\section*{Spin states and rotation matrices from Schwinger bosons}

Two boson modes that share $2j$ quanta form a spin $j$. On this page we build the spin states from the two creation operators, show that a rotation acts on this pair of operators as a $2\times2$ matrix, and obtain the Wigner rotation matrix for every $j$ from the binomial theorem. We then evaluate it for a spin $7/2$, taken as a model of Gd$^{3+}$, prepared along a tilted axis.

\subsection*{Premises and conventions}

\paragraph{Modes.} The annihilation operators $a$ and $b$ and their adjoints obey
\begin{equation}
[a,a^\dagger]=[b,b^\dagger]=1, \qquad [a,b]=[a,b^\dagger]=0 .
\label{eq:ccr}
\end{equation}
The vacuum is normalised and satisfies $a|0\rangle=b|0\rangle=0$. The number operators are $\hat n_a=a^\dagger a$, $\hat n_b=b^\dagger b$ and $\hat N=\hat n_a+\hat n_b$, and the same letters without hats denote their eigenvalues. Induction on Eq.~\eqref{eq:ccr} gives $[a,(a^\dagger)^n]=n(a^\dagger)^{n-1}$, so $(a^\dagger)^n|0\rangle$ has $n_a=n$ and squared norm $n!$. The same holds for $b$. The occupation states
\begin{equation}
|n_a,n_b) = \frac{(a^\dagger)^{n_a}(b^\dagger)^{n_b}}{\sqrt{n_a!\,n_b!}}\,|0\rangle
\label{eq:fock}
\end{equation}
are therefore orthonormal, and
\begin{equation}
\begin{aligned}
a^\dagger|n_a,n_b) &= \sqrt{n_a+1}\;|n_a+1,n_b), \\
a\,|n_a,n_b) &= \sqrt{n_a}\;|n_a-1,n_b),
\end{aligned}
\label{eq:steps}
\end{equation}
with corresponding relations for $b$. The round bracket distinguishes occupation labels from spin labels. All operators act on finite linear combinations of these states. The states with $n_a+n_b=N$ span a subspace $\mathcal H_N$ of dimension $N+1$.

\paragraph{Angular momentum.} We measure angular momentum in units of $\hbar$. A spin is a triple of Hermitian operators with $[J_x,J_y]=iJ_z$ and its cyclic permutations, and $J_\pm=J_x\pm iJ_y$. The state $|j,m\rangle$ has eigenvalue $j(j+1)$ of $\mathbf J^2$ and eigenvalue $m$ of $J_z$. Relative phases follow the Condon--Shortley convention, in which the matrix elements of $J_\pm$ are real and non-negative.

\paragraph{Rotations.} Rotations are active: they turn the state and leave the coordinate axes fixed. A right-handed rotation by $\theta$ about the unit vector $\mathbf n$ is $U=\exp(-i\theta\,\mathbf n\cdot\mathbf J)$. For Euler angles in the $z$-$y$-$z$ order, the Wigner matrices are defined by
\begin{equation}
\begin{aligned}
D^j_{m'm}(\alpha,\beta,\gamma) &= \langle j,m'|\,e^{-i\alpha J_z}e^{-i\beta J_y}e^{-i\gamma J_z}\,|j,m\rangle , \\
d^j_{m'm}(\beta) &= \langle j,m'|\,e^{-i\beta J_y}\,|j,m\rangle .
\end{aligned}
\label{eq:defD}
\end{equation}
The second index labels the state that is rotated, so a column of the matrix lists the components of one rotated state. Rows and columns are ordered by decreasing projection.

\subsection*{Step 1: Boson bilinears reproduce matrix commutators}

Write $\psi_1=a$ and $\psi_2=b$, so that $[\psi_\mu,\psi_\nu^\dagger]=\delta_{\mu\nu}$. To any $2\times2$ matrix $X$ assign the operator
\begin{equation}
Q(X)=\sum_{\mu,\nu}\psi_\mu^\dagger X_{\mu\nu}\psi_\nu .
\label{eq:Q}
\end{equation}
This assignment is linear, and $Q(X)^\dagger=Q(X^\dagger)$. The identity $[AB,C]=A[B,C]+[A,C]B$ together with Eq.~\eqref{eq:ccr} gives
\begin{equation}
[Q(X),\psi_\lambda^\dagger]=\sum_\mu \psi_\mu^\dagger X_{\mu\lambda}, \qquad
[Q(X),\psi_\lambda]=-\sum_\nu X_{\lambda\nu}\psi_\nu .
\label{eq:Qpsi}
\end{equation}
For a second matrix $Y$, we apply these two relations to the two factors in each term of $Q(Y)$:
\begin{equation}
\begin{aligned}
[Q(X),Q(Y)] &= \sum_{\kappa,\lambda}Y_{\kappa\lambda}\Bigl([Q(X),\psi_\kappa^\dagger]\,\psi_\lambda+\psi_\kappa^\dagger\,[Q(X),\psi_\lambda]\Bigr) \\
&= Q(XY)-Q(YX) = Q([X,Y]) .
\end{aligned}
\label{eq:hom}
\end{equation}
Every commutation relation among $2\times2$ matrices thus carries over to the bilinears.

The Pauli matrices
\begin{equation}
\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix}, \quad
\sigma_y=\begin{pmatrix}0&-i\\i&0\end{pmatrix}, \quad
\sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}
\end{equation}
are Hermitian and obey $[\sigma_x/2,\sigma_y/2]=i\sigma_z/2$ and its cyclic permutations. By Eq.~\eqref{eq:hom}, the three operators $\mathbf J=Q(\boldsymbol\sigma/2)$ form a spin. Written out, they are
\begin{equation}
J_+=a^\dagger b, \qquad J_-=b^\dagger a, \qquad J_z=\tfrac12(\hat n_a-\hat n_b) .
\label{eq:J}
\end{equation}
Each $a$ quantum contributes $+1/2$ to $J_z$ and each $b$ quantum contributes $-1/2$. The operator $J_+$ moves one quantum from $b$ to $a$.

The total number $\hat N$ is $Q$ of the unit matrix, which commutes with every matrix. Hence $[\hat N,\mathbf J]=0$, and the spin components map each $\mathcal H_N$ into itself. Their exponentials are then exponentials of finite matrices on each $\mathcal H_N$, and the defining power series converge.

\subsection*{Step 2: The boson number fixes the total spin}

From $J_-J_+=J_x^2+J_y^2+i[J_x,J_y]$ we have $\mathbf J^2=J_-J_++J_z^2+J_z$. Operators of different modes commute and $aa^\dagger=\hat n_a+1$, so
\begin{equation}
J_-J_+=b^\dagger a\,a^\dagger b=(\hat n_a+1)\,\hat n_b .
\end{equation}
Adding the terms in $J_z$ and collecting quadratic and linear parts gives
\begin{equation}
\begin{aligned}
\mathbf J^2 &= \hat n_a\hat n_b+\tfrac14(\hat n_a-\hat n_b)^2+\hat n_b+\tfrac12(\hat n_a-\hat n_b) \\
&= \tfrac14(\hat n_a+\hat n_b)^2+\tfrac12(\hat n_a+\hat n_b)
= \frac{\hat N}{2}\Bigl(\frac{\hat N}{2}+1\Bigr) .
\end{aligned}
\label{eq:casimir}
\end{equation}
Every state in $\mathcal H_N$ therefore has spin $j=N/2$. Even $N$ gives integer spin and odd $N$ gives half-integer spin. To represent a spin of given $j$, we restrict the two modes by the constraint $n_a+n_b=2j$.

\subsection*{Step 3: The spin states}

By Eqs.~\eqref{eq:J} and \eqref{eq:casimir}, the state $|n_a,n_b)$ has $j=(n_a+n_b)/2$ and $m=(n_a-n_b)/2$. Solving for the occupations gives $n_a=j+m$ and $n_b=j-m$. Both are non-negative integers, so $m$ takes the $2j+1$ values $-j,-j+1,\dots,j$. Equation~\eqref{eq:fock} becomes
\begin{equation}
|j,m\rangle=\frac{(a^\dagger)^{j+m}(b^\dagger)^{j-m}}{\sqrt{(j+m)!\,(j-m)!}}\,|0\rangle .
\label{eq:jm}
\end{equation}
To check the phases, apply Eq.~\eqref{eq:steps}. The operator $a^\dagger b$ produces the factor $\sqrt{(n_a+1)n_b}$, and $b^\dagger a$ produces $\sqrt{n_a(n_b+1)}$. In spin labels,
\begin{equation}
J_\pm|j,m\rangle=\sqrt{(j\mp m)(j\pm m+1)}\;|j,m\pm1\rangle .
\label{eq:ladder}
\end{equation}
The coefficients are real and non-negative, so the states \eqref{eq:jm} satisfy the Condon--Shortley convention. The ladder ends at $m=j$ because mode $b$ is then empty, and at $m=-j$ because mode $a$ is empty.

Each $\mathcal H_{2j}$ is irreducible. A non-zero subspace that is invariant under $\mathbf J$ contains an eigenvector of $J_z$. The eigenvalues of $J_z$ in $\mathcal H_{2j}$ are non-degenerate, so this eigenvector is a multiple of some $|j,m\rangle$, and Eq.~\eqref{eq:ladder} generates all the others from it. The two modes thus contain each spin $j=0,\tfrac12,1,\dots$ once.

\subsection*{Step 4: The creation operators rotate as a spinor}

The generator of a rotation about $\mathbf n$ is $\mathbf n\cdot\mathbf J=Q(g)$ with $g=\mathbf n\cdot\boldsymbol\sigma/2$. Define the rotated operators $\psi_\lambda^\dagger(\theta)=U\psi_\lambda^\dagger U^\dagger$. Differentiating with respect to the angle and using Eq.~\eqref{eq:Qpsi} gives
\begin{equation}
\frac{d}{d\theta}\,\psi_\lambda^\dagger(\theta)
= -i\,U\,[Q(g),\psi_\lambda^\dagger]\,U^\dagger
= -i\sum_\mu\psi_\mu^\dagger(\theta)\,g_{\mu\lambda} .
\end{equation}
This is a linear system with constant coefficients for the row vector $(a^\dagger(\theta),b^\dagger(\theta))$. Its unique solution with initial value $(a^\dagger,b^\dagger)$ is
\begin{equation}
U\psi_\lambda^\dagger U^\dagger=\sum_\mu\psi_\mu^\dagger\,u_{\mu\lambda}, \qquad
u=e^{-i\theta g}=\cos\frac\theta2-i\,\mathbf n\cdot\boldsymbol\sigma\,\sin\frac\theta2 .
\label{eq:spinor}
\end{equation}
The last form follows by splitting the exponential series into even and odd powers and using $(\mathbf n\cdot\boldsymbol\sigma)^2=1$. Applying Eq.~\eqref{eq:spinor} twice shows that a product $U_1U_2$ has the matrix $u_1u_2$.

For a rotation by $\beta$ about the $y$ axis, we abbreviate $c=\cos(\beta/2)$ and $s=\sin(\beta/2)$ and write $U_y=e^{-i\beta J_y}$. Then
\begin{equation}
u_y=\begin{pmatrix}c&-s\\s&c\end{pmatrix}, \qquad
\begin{aligned}
U_y\,a^\dagger\,U_y^\dagger &= c\,a^\dagger+s\,b^\dagger, \\
U_y\,b^\dagger\,U_y^\dagger &= -s\,a^\dagger+c\,b^\dagger .
\end{aligned}
\label{eq:uy}
\end{equation}
Each term of $Q(g)$ has an annihilation operator on its right. Hence $Q(g)|0\rangle=0$ and $U|0\rangle=|0\rangle$. To rotate a state \eqref{eq:jm}, we insert $U^\dagger U$ after each creation operator, which replaces that operator by its rotated form and leaves the vacuum unchanged. For $\theta=2\pi$, Eq.~\eqref{eq:spinor} gives $u=-1$. Each of the $2j$ creation operators changes sign, so a full turn multiplies a state of spin $j$ by $(-1)^{2j}$.

\subsection*{Step 5: The Wigner matrix}

Substituting Eq.~\eqref{eq:uy} into Eq.~\eqref{eq:jm} gives
\begin{equation}
U_y|j,m\rangle=\frac{(c\,a^\dagger+s\,b^\dagger)^{j+m}\,(-s\,a^\dagger+c\,b^\dagger)^{j-m}}{\sqrt{(j+m)!\,(j-m)!}}\,|0\rangle .
\label{eq:rotated}
\end{equation}
Because $a^\dagger$ and $b^\dagger$ commute, the binomial theorem applies to both brackets. Let $l$ count the factors $a^\dagger$ taken from the first bracket and $k$ those taken from the second. The numerator is
\begin{equation}
\sum_{l=0}^{j+m}\sum_{k=0}^{j-m}(-1)^k\binom{j+m}{l}\binom{j-m}{k}\,
c^{\,l+j-m-k}\,s^{\,j+m-l+k}\,(a^\dagger)^{l+k}(b^\dagger)^{2j-l-k} .
\end{equation}
A term contributes to $|j,m'\rangle$ when $l+k=j+m'$. By Eq.~\eqref{eq:jm}, its operator part acting on the vacuum is then $\sqrt{(j+m')!\,(j-m')!}\;|j,m'\rangle$. Setting $l=j+m'-k$ and using the orthonormality of the states, we obtain
\begin{equation}
\begin{aligned}
d^j_{m'm}(\beta)={}&\sqrt{\frac{(j+m')!\,(j-m')!}{(j+m)!\,(j-m)!}} \\
&\times\sum_k(-1)^k\binom{j+m}{j+m'-k}\binom{j-m}{k}\,c^{\,2j+m'-m-2k}\,s^{\,m-m'+2k} .
\end{aligned}
\label{eq:wigner}
\end{equation}
The limits on $l$ and $k$ restrict the sum to the integers with $\max(0,m'-m)\le k\le\min(j-m,\,j+m')$. In this range both exponents are non-negative, and a zeroth power is read as 1. Under the premises above, Eq.~\eqref{eq:wigner} holds for every integer or half-integer $j\ge0$ and every real $\beta$.

The matrix $d^j$ is real by Eq.~\eqref{eq:wigner} and unitary because $U_y$ is, so it is orthogonal. The two rotations about $z$ in Eq.~\eqref{eq:defD} act on eigenstates of $J_z$ and supply phases:
\begin{equation}
D^j_{m'm}(\alpha,\beta,\gamma)=e^{-im'\alpha}\,d^j_{m'm}(\beta)\,e^{-im\gamma} .
\end{equation}
For $j=1/2$ the states are $a^\dagger|0\rangle$ and $b^\dagger|0\rangle$, and $d^{1/2}$ is the matrix $u_y$ itself. For $j=1$ and $m=0$, multiplying out the two brackets in Eq.~\eqref{eq:rotated} gives
\begin{equation}
U_y|1,0\rangle=-\sqrt2\,cs\,|1,1\rangle+(c^2-s^2)\,|1,0\rangle+\sqrt2\,cs\,|1,-1\rangle ,
\end{equation}
where the factors $\sqrt2$ are the norms of the doubly occupied states.

\subsection*{Step 6: The first two columns}

When the rotated state is $|j,j\rangle$, the second bracket in Eq.~\eqref{eq:rotated} is absent and the sum reduces to its term $k=0$. We now call the row index $m$. The square root in Eq.~\eqref{eq:wigner} equals $\binom{2j}{j+m}^{-1/2}$, and the sum contains one factor $\binom{2j}{j+m}$. Their product gives
\begin{equation}
d^j_{mj}(\beta)=\sqrt{\binom{2j}{j+m}}\;\cos^{j+m}\!\Bigl(\frac\beta2\Bigr)\,\sin^{j-m}\!\Bigl(\frac\beta2\Bigr) .
\label{eq:top}
\end{equation}

For the next column, take $j\ge1/2$ and $0<\beta<\pi$, and rotate $|j,j-1\rangle$. The square root is now $\sqrt{2j}\,\binom{2j}{j+m}^{-1/2}$. The terms $k=0$ and $k=1$ carry the coefficients
\begin{equation}
\binom{2j-1}{j+m}=\frac{j-m}{2j}\binom{2j}{j+m}, \qquad
\binom{2j-1}{j+m-1}=\frac{j+m}{2j}\binom{2j}{j+m} .
\end{equation}
At $m=\pm j$ one of the two terms lies outside the range of the sum, and its coefficient vanishes. We factor out Eq.~\eqref{eq:top} and use $c^2-s^2=\cos\beta$ and $2cs=\sin\beta$:
\begin{equation}
d^j_{m,j-1}(\beta)=\frac{(j-m)c^2-(j+m)s^2}{\sqrt{2j}\;cs}\,d^j_{mj}(\beta)
=\sqrt{\frac2j}\;\frac{j\cos\beta-m}{\sin\beta}\,d^j_{mj}(\beta) .
\label{eq:second}
\end{equation}

\subsection*{Step 7: A spin along a tilted axis}

Let $\mathbf e=(\sin\beta\cos\alpha,\ \sin\beta\sin\alpha,\ \cos\beta)$, again with $j\ge1/2$ and $0<\beta<\pi$. Consider the rotation $R=e^{-i\alpha J_z}e^{-i\beta J_y}$, whose $2\times2$ matrix is $u=e^{-i\alpha\sigma_z/2}u_y$. Inserting Eq.~\eqref{eq:spinor} and its adjoint into Eq.~\eqref{eq:Q} gives $R\,Q(X)\,R^\dagger=Q(uXu^\dagger)$. For $X=\sigma_z$, matrix multiplication yields
\begin{equation}
u\,\sigma_z u^\dagger=\begin{pmatrix}\cos\beta&e^{-i\alpha}\sin\beta\\ e^{i\alpha}\sin\beta&-\cos\beta\end{pmatrix}=\mathbf e\cdot\boldsymbol\sigma ,
\end{equation}
so $R\,J_zR^\dagger=\mathbf e\cdot\mathbf J$. It follows that $R|j,M\rangle$ is the eigenstate of $\mathbf e\cdot\mathbf J$ with eigenvalue $M$. We call the spin \emph{prepared along} $\mathbf e$ when $M=j$. Its state is
\begin{equation}
|\mathbf e\rangle=R|j,j\rangle
=\frac{\bigl(e^{-i\alpha/2}c\,a^\dagger+e^{i\alpha/2}s\,b^\dagger\bigr)^{2j}}{\sqrt{(2j)!}}\,|0\rangle
=\sum_{m=-j}^{j}e^{-im\alpha}\,d^j_{mj}(\beta)\,|j,m\rangle .
\label{eq:tilted}
\end{equation}
All $2j$ bosons occupy a single mode, a superposition of $a$ and $b$.

By the Born rule and Eq.~\eqref{eq:top}, a projective measurement of $J_z$ gives $m$ with probability
\begin{equation}
P_m=\binom{2j}{j+m}\,(c^2)^{j+m}\,(s^2)^{j-m} .
\label{eq:P}
\end{equation}
This is a binomial distribution for $n_a=j+m$, with $2j$ trials and success probability $c^2$. Its generating function is
\begin{equation}
F(x)=\sum_m P_m\,x^{j+m}=(s^2+c^2x)^{2j} ,
\end{equation}
and $F(1)=1$ confirms the normalisation. The mean of $n_a$ is $F'(1)=2jc^2$. With $F''(1)=2j(2j-1)c^4$, its variance is $F''(1)+F'(1)-F'(1)^2=2jc^2s^2$. Subtracting $j$ from $n_a$ shifts the mean and leaves the variance unchanged, so
\begin{equation}
\langle J_z\rangle=j\cos\beta, \qquad \Delta J_z=\sqrt{j/2}\;\sin\beta ,
\label{eq:moments}
\end{equation}
where $\Delta J_z$ is the standard deviation.

The transverse components follow from the boson form of Eq.~\eqref{eq:tilted}. Acting with $a$ or $b$ leaves the normalised state with $2j-1$ bosons in the same mode, multiplied by $\sqrt{2j}\,e^{-i\alpha/2}c$ or $\sqrt{2j}\,e^{i\alpha/2}s$ respectively. The scalar product of these two vectors is
\begin{equation}
\langle J_+\rangle=\langle a^\dagger b\rangle=2j\,cs\,e^{i\alpha}=j\sin\beta\;e^{i\alpha} .
\label{eq:transverse}
\end{equation}
Its real and imaginary parts are $\langle J_x\rangle$ and $\langle J_y\rangle$. Together with Eq.~\eqref{eq:moments} they give $\langle\mathbf J\rangle=j\,\mathbf e$.

To locate the most probable outcome, take the ratio of neighbouring probabilities for $m<j$:
\begin{equation}
\frac{P_{m+1}}{P_m}=\frac{(j-m)\,c^2}{(j+m+1)\,s^2} .
\end{equation}
The numerator minus the denominator is $m_*-(m+\tfrac12)$, where $m_*=(j+\tfrac12)\cos\beta$. The probability rises from $m$ to $m+1$ when their midpoint lies below $m_*$, and falls when it lies above. The most probable outcome is therefore the allowed $m$ nearest to $m_*$, with a tie when $m_*$ is such a midpoint.

Finally, Eq.~\eqref{eq:moments} turns Eq.~\eqref{eq:second} into
\begin{equation}
d^j_{m,j-1}(\beta)=\frac{\langle J_z\rangle-m}{\Delta J_z}\,d^j_{mj}(\beta) ,
\label{eq:node}
\end{equation}
with both moments taken in $|\mathbf e\rangle$. Since $d^j_{mj}>0$ for $0<\beta<\pi$, the second column changes sign once, where $m$ passes $\langle J_z\rangle$.

\subsection*{Illustration: a Gd$^{3+}$ spin $7/2$ along a tilted axis}

We model the ion as a single spin $j=7/2$ with no other degrees of freedom, and the numbers below belong to this model. The constraint of Step 2 then puts seven bosons into the two modes, which gives eight states. The spin is prepared along an axis in the $xz$ plane ($\alpha=0$), tilted from $z$ by $\beta=50^\circ$. We measure $J_z$ immediately after the preparation, so no time evolution enters.

The half-angle factors are $c=0.9063$ and $s=0.4226$. Equation~\eqref{eq:tilted} reads
\begin{equation}
|\mathbf e\rangle=\frac{\bigl(0.9063\,a^\dagger+0.4226\,b^\dagger\bigr)^7}{\sqrt{7!}}\,|0\rangle ,
\end{equation}
and the success probability of the binomial distribution is $c^2=0.8214$. The table lists the amplitudes from Eq.~\eqref{eq:top} and the probabilities from Eq.~\eqref{eq:P}. Its last column, from Eq.~\eqref{eq:node}, gives the amplitudes of the orthogonal state with projection $M=5/2$ on the same axis.

\begin{center}
\begin{tabular}{rcrrr}
\hline
$m$ & $(n_a,n_b)$ & $d^{7/2}_{m,7/2}$ & $P_m$ & $d^{7/2}_{m,5/2}$ \\
\hline
$7/2$ & $(7,0)$ & $0.5023$ & $0.252267$ & $-0.6197$ \\
$5/2$ & $(6,1)$ & $0.6197$ & $0.383975$ & $-0.1530$ \\
$3/2$ & $(5,2)$ & $0.5005$ & $0.250478$ & $0.3703$ \\
$1/2$ & $(4,3)$ & $0.3013$ & $0.090774$ & $0.5202$ \\
$-1/2$ & $(3,4)$ & $0.1405$ & $0.019738$ & $0.3812$ \\
$-3/2$ & $(2,5)$ & $0.0507$ & $0.002575$ & $0.1878$ \\
$-5/2$ & $(1,6)$ & $0.0137$ & $0.000187$ & $0.0640$ \\
$-7/2$ & $(0,7)$ & $0.0024$ & $0.000006$ & $0.0137$ \\
\hline
\end{tabular}
\end{center}

In units of $\hbar$, Eqs.~\eqref{eq:moments} and \eqref{eq:transverse} give $\langle J_z\rangle=2.25$, $\Delta J_z=1.01$, $\langle J_x\rangle=2.68$ and $\langle J_y\rangle=0$. The mean of $J_z$ lies between $3/2$ and $5/2$, so the last column changes sign between those two rows.

Here $m_*=2.57$, and the most probable outcome is $m=5/2$, with probability $0.384$. The spin, whose projection on $\mathbf e$ is $7/2$ with certainty, gives the projection $7/2$ on $z$ with probability $c^{14}=0.252$ and a negative projection on $z$ with probability $0.0225$.

The figure compares the probabilities $P_m$ of the five highest projections of the spin $j=7/2$ as its axis tilts from $z$ into the $xy$ plane. The most probable outcome steps down by one wherever $m_*$ passes a midpoint and the two highest curves cross: from $7/2$ to $5/2$ at $\beta=41.4^\circ$, to $3/2$ at $60.0^\circ$ and to $1/2$ at $75.5^\circ$. The vertical line marks the tilt of the table, $\beta=50^\circ$, which lies in the range where $m=5/2$ leads.

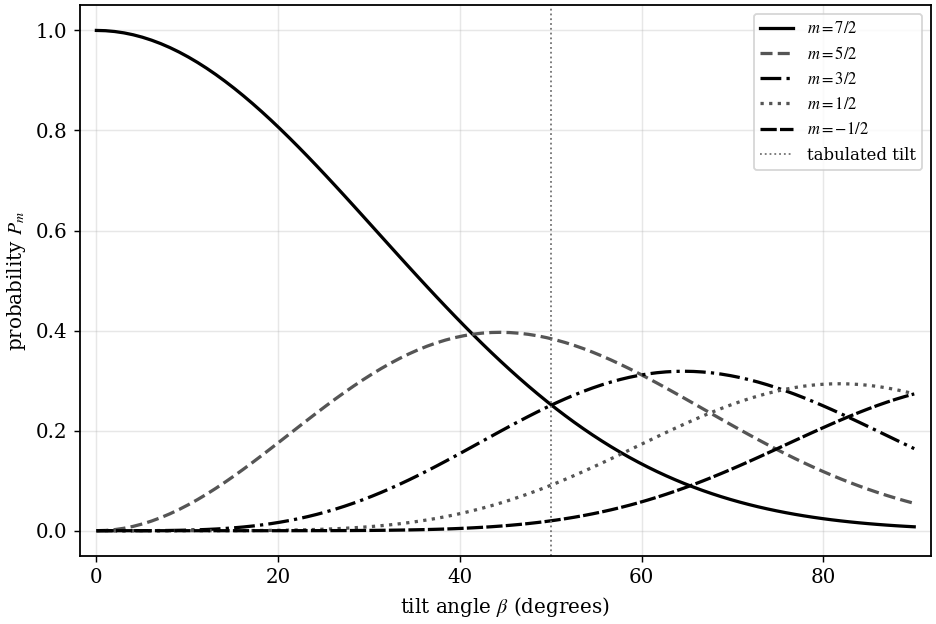

